A small doubles amplitude is often taken as a sign that perturbation theory can be trusted. A model bond puts this to the test: two electrons share two sites, with repulsion $U$ when both occupy the same one. Polarity is the difference in the sites' electron numbers. The figure compares its change from the Hartree-Fock value at second order with that from exact diagonalization. The amplitude $t$ measures how strongly the first-order wavefunction mixes in promotion of both electrons to the upper orbital.

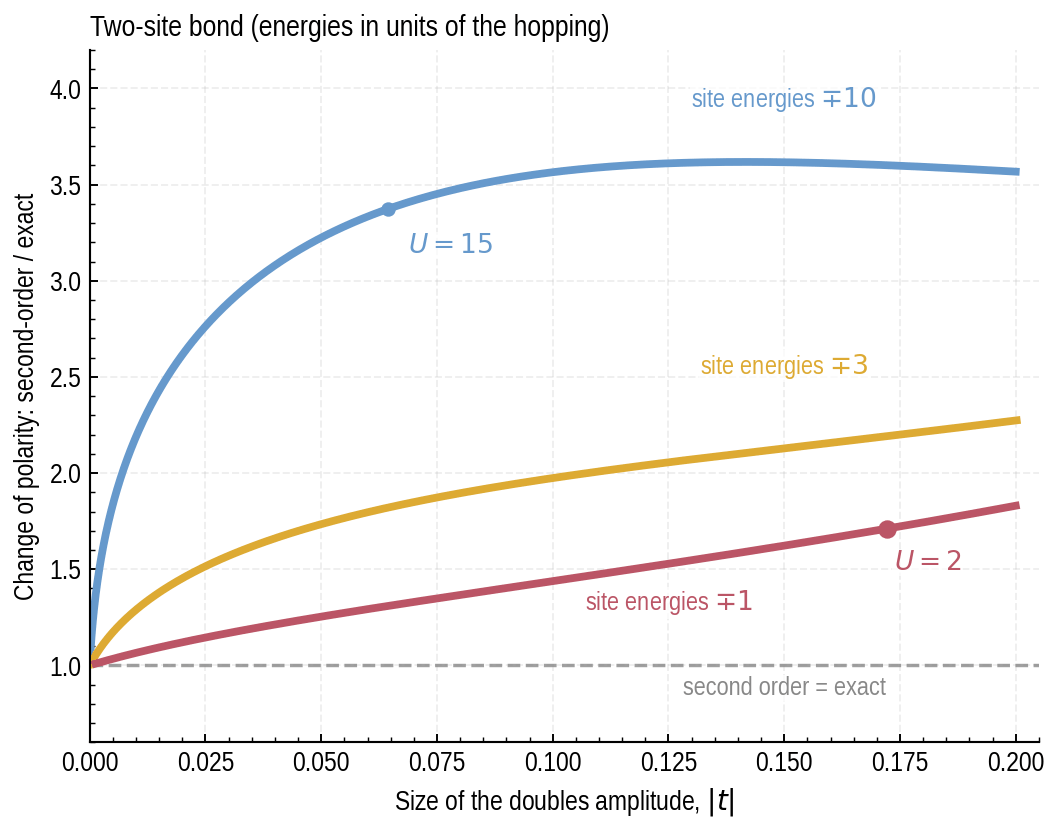

**1. Which marked bond has the smaller amplitude, and which has the better second-order shift?**

They are different bonds. The blue dot lies much further left, but also much further above the dashed line. Ranking the two by $|t|$ would rank their accuracy backwards.

**2. Does a small $|t|$ guarantee anything?**

Only in the limit. Along each curve, $U$ falls towards the left, and all three curves approach 1. But follow the gridline at 1.5: blue crosses it before $|t|=0.005$, red only beyond 0.10. The same 50% overshoot occurs at amplitudes more than twenty times apart, so no single threshold serves both bonds.

**3. At the blue dot, how can the amplitude be small and the shift so wrong?**

Because $|t|$ is a quotient, a coupling divided by an energy cost, and a weak coupling can hide a poor cost. Here the Hartree-Fock orbital gap is 6.15, so second order charges $2\times6.15=12.3$ for promoting both electrons. Now estimate the real cost by moving the pair from the site at $-10$ to the site at $+10$. The repulsion is $U$ before and after, so it cancels, leaving $2\times20=40$.

The amplitude is therefore too large by roughly $40/12.3\approx3.3$. Most of the polarity shift comes from single excitations driven by the doubles, in proportion to $t$, so it inherits much of this error. Compare 3.3 with the dot's height: the estimate lands close, although it omits smaller corrections that partly cancel.